# Front-speed bias from flux noise

**Lecturer:** A simulated front with isotropic normal speed $v$ moves faster on average when its flux arrives as discrete particles. In two dimensions, with smoothing coefficient $\nu$, cell width $\Delta x$ and area $\Omega$ added or removed per particle, the excess speed of a long front is

$$\Delta v=\frac{v^2\,\Omega}{4\,\nu\,\Delta x}$$

to lowest order in the slope variance.

**Student:** The noise has zero mean. Why doesn't it average out?

**Lecturer:** Because the speed of the height depends on the slope through an even function. Let $h(x,t)$ be the front position, measured along the direction of motion. That convention covers growth and etching with one equation. A piece of front with slope $h_x$ has length $\sqrt{1+h_x^2}\,dx$ above $dx$, and it sweeps area at the rate $v$ times that length. Hence

$$h_t=v\sqrt{1+h_x^2}+\nu h_{xx}+\xi .$$

A positive and a negative slope both increase the first term.

**Student:** And how strong is $\xi$?

**Lecturer:** Take independent arrivals. On a nearly flat strip of width $w$, the count in a time $\tau$ is Poisson distributed with mean $vw\tau/\Omega$. Its variance equals its mean, so the swept area has variance $\Omega^2\,vw\tau/\Omega=v\Omega\,w\tau$. Thus $\xi$ is white noise of strength $v\Omega$.

For the cutoff, let the front be periodic with length $L=N\Delta x$ and $N$ odd. We keep the noise modes $k=2\pi m/L$ with $|k|<\pi/\Delta x$. There are $N$ of them, including $k=0$. With $E$ for the average over noise histories,

$$E[\xi(x,t)\,\xi(x',t')]=v\Omega\,C(x-x')\,\delta(t-t'),\qquad C(x)=\frac1L\sum_k e^{ikx},$$

and therefore $C(0)=N/L=1/\Delta x$.

## First derivation: counting the slope modes

**Lecturer:** Expand the root for small slope:

$$h_t=v+\frac v2h_x^2+\nu h_{xx}+\xi .$$

Average over $x$ and over the noise. The smoothing term integrates to zero on a periodic front, and $\xi$ has zero mean. With a bar for the average over $x$,

$$\frac{d}{dt}E[\bar h]=v+\frac v2E[\overline{h_x^2}].$$

The task is now to find the slope variance.

**Student:** But the slope obeys the nonlinear equation too. May you drop the quadratic term there?

**Lecturer:** To this order, yes. The noise amplitude scales as $\sqrt\Omega$, so $\delta=h-vt$ starts at order $\sqrt\Omega$. The quadratic term changes $\delta$ at order $\Omega$, and so it changes the slope variance beyond order $\Omega$. The leading part of $\delta$ obeys $\delta_t=\nu\delta_{xx}+\xi$.

Write $\delta=\sum_k A_k(t)e^{ikx}$. Each mode is damped at the rate $\nu k^2$ and receives noise of strength $v\Omega/L$:

$$\frac{d}{dt}E|A_k|^2=-2\nu k^2E|A_k|^2+\frac{v\Omega}{L}.$$

For $k\neq0$ the stationary value is

$$E|A_k|^2=\frac{v\Omega}{2\nu k^2L}.$$

The slope variance weights this with $k^2$, which cancels the denominator. Each of the $N-1$ nonuniform modes contributes the same amount:

$$E[\overline{h_x^2}]=\sum_{k\ne0}k^2E|A_k|^2=\frac{(N-1)\,v\Omega}{2\nu L}
=\frac{v\Omega}{2\nu\Delta x}\left(1-\frac1N\right).$$

Multiplication by $v/2$ gives

$$\Delta v=\frac{v^2\Omega}{4\nu\Delta x}\left(1-\frac1N\right),$$

and $N\to\infty$ gives the stated result.

## Second derivation: an exponential of the height

**Student:** Your mode sum carries the whole answer. Can you get the speed without computing a slope variance?

**Lecturer:** Yes. Start again from the quadratic equation, with a flat front $h=0$ at $t=0$ and Gaussian noise of the same covariance. Define

$$Z=e^{ah},\qquad a=\frac{v}{2\nu}.$$

Two derivatives in $x$ give

$$\nu Z_{xx}=aZ\left(\nu h_{xx}+\nu a h_x^2\right)=aZ\left(\nu h_{xx}+\frac v2h_x^2\right).$$

The choice of $a$ absorbs the quadratic term into a linear one.

**Student:** Then $Z$ grows at the rate $av$, and the bias has vanished?

**Lecturer:** The chain rule for white noise has a second-order term. In the Itô convention,

$$dZ=aZ\,dh+\frac{a^2}{2}Z\,(dh)^2,\qquad (dh)^2=v\Omega\,C(0)\,dt=\frac{v\Omega}{\Delta x}\,dt .$$

With $dW$ for the noise increment $\xi\,dt$,

$$dZ=\left[\nu Z_{xx}+\left(av+\frac{a^2v\Omega}{2\Delta x}\right)Z\right]dt+aZ\,dW .$$

The last term has zero mean, because $Z$ at time $t$ is independent of the next increment. The start is flat and the noise is statistically uniform in $x$, so $E[Z]$ does not depend on $x$. Therefore

$$E[Z]=\exp\left[\left(av+\frac{a^2v\Omega}{2\Delta x}\right)t\right].$$

**Student:** That is the mean of an exponential. I asked for the mean height.

**Lecturer:** So we convert it. Divide by $e^{avt}$ and expand both sides to first order in $\Omega$ at fixed $t$:

$$aE[\delta]+\frac{a^2}{2}E[\delta^2]=\frac{a^2v\Omega}{2\Delta x}\,t .$$

Solve for the mean displacement:

$$E[\delta]=\frac a2\left(\frac{v\Omega}{\Delta x}\,t-E[\delta^2]\right).$$

At late times we need the growth rate of $E[\delta^2]$. The uniform mode has no damping and gains variance at the rate $v\Omega/L$. The other modes are damped, so their variances approach constants and contribute no growth. Hence

$$\Delta v=\frac a2\,v\Omega\left(\frac1{\Delta x}-\frac1L\right)
=\frac{v^2\Omega}{4\nu\Delta x}\left(1-\frac1N\right).$$

This agrees with the first derivation, including the finite-length factor.

## Numbers for a deposition run

**Student:** What does it do to my polysilicon run from SiH$_4$?

**Lecturer:** Model it as isotropic growth at 0.2 nm/s with 2 nm cells. Assume $\nu=$ 0.2 nm²/s and $\Omega=$ 0.2 nm² per simulated particle. For a long front the model gives:

| Quantity | Value |
|---|---|
| Slope variance $v\Omega/(2\nu\Delta x)$ | 0.050 |
| Excess speed $\Delta v$ | 0.0050 nm/s |
| Relative excess $\Delta v/v$ | 2.5 % |
| Excess thickness in 500 s of stationary growth | 2.5 nm |

**Student:** I could average many runs.

**Lecturer:** That reduces the scatter of the measured mean height. It leaves $E[\bar h]$, and so the bias, where it was. Halving $\Omega$ at fixed $v$, $\nu$ and $\Delta x$ halves the bias.

**Student:** Then I'll refine the grid instead.

**Lecturer:** At fixed $\Omega$ and $\nu$, halving $\Delta x$ doubles the bias, because more slope modes are admitted. Suppose instead that you keep $n=\Delta x^2/\Omega$ particles per cell area, and that the smoothing scales with the grid as $\nu=\beta v\Delta x$. Then

$$\frac{\Delta v}{v}=\frac{1}{4\beta n}.$$

The cell width has dropped out, so refinement at fixed $\beta$ and $n$ leaves the relative bias unchanged. In the model run, $\beta=$ 0.50 and $n=$ 20.

Refining the grid at fixed $\beta$ and $n$ is compared here with refining it at fixed $\Omega$ and $\nu$, for a long front with $v=$ 0.2 nm/s and the other fixed values taken from the model run. The two curves cross at the run's cell width of 2 nm. Toward smaller cells, the relative bias climbs as $1/\Delta x$ when $\Omega$ and $\nu$ are fixed, and stays at 2.5 % when $\beta$ and $n$ are fixed.

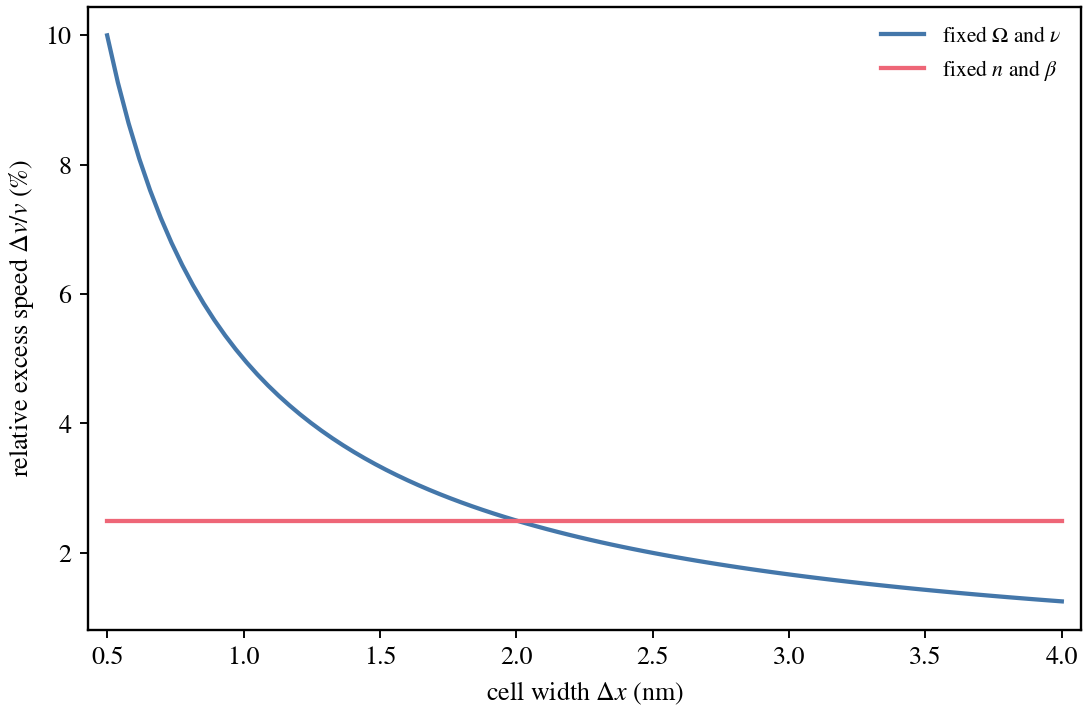

## What each route assumes

**Student:** Which premises do the two derivations share?

**Lecturer:** These:

- The front is a single-valued, periodic height function with small slopes.
- The normal speed is independent of orientation, and the mean number of arrivals is proportional to front length.
- Arrivals are independent, each changes the area by $\Omega$, and the noise is cut off at $\pi/\Delta x$.
- $\nu$ is positive and constant, and terms beyond first order in $\Omega$ are dropped.

**Student:** Why insist on front length?

**Lecturer:** Suppose the mean number of arrivals were fixed per unit of $x$, as for a uniform vertical beam in which every particle sticks where it lands. The mean height would then grow at $v$ whatever the slopes, and this bias would be absent.

**Student:** And where do the routes differ?

**Lecturer:** The first assumes that the nonuniform modes have reached their stationary variances. Of the noise it uses the mean and the covariance, so it needs no Gaussian distribution.

The second assumes Gaussian white noise, a flat start and the quadratic form of the speed law. It expands in $\Omega$ at fixed time and then takes the late-time growth rate. It uses the damping of the nonuniform modes to show that their variances stop growing, but it never evaluates the slope variance. The factor $1/\Delta x$ comes from a count of slope modes in the first route and from the noise variance at a point in the second.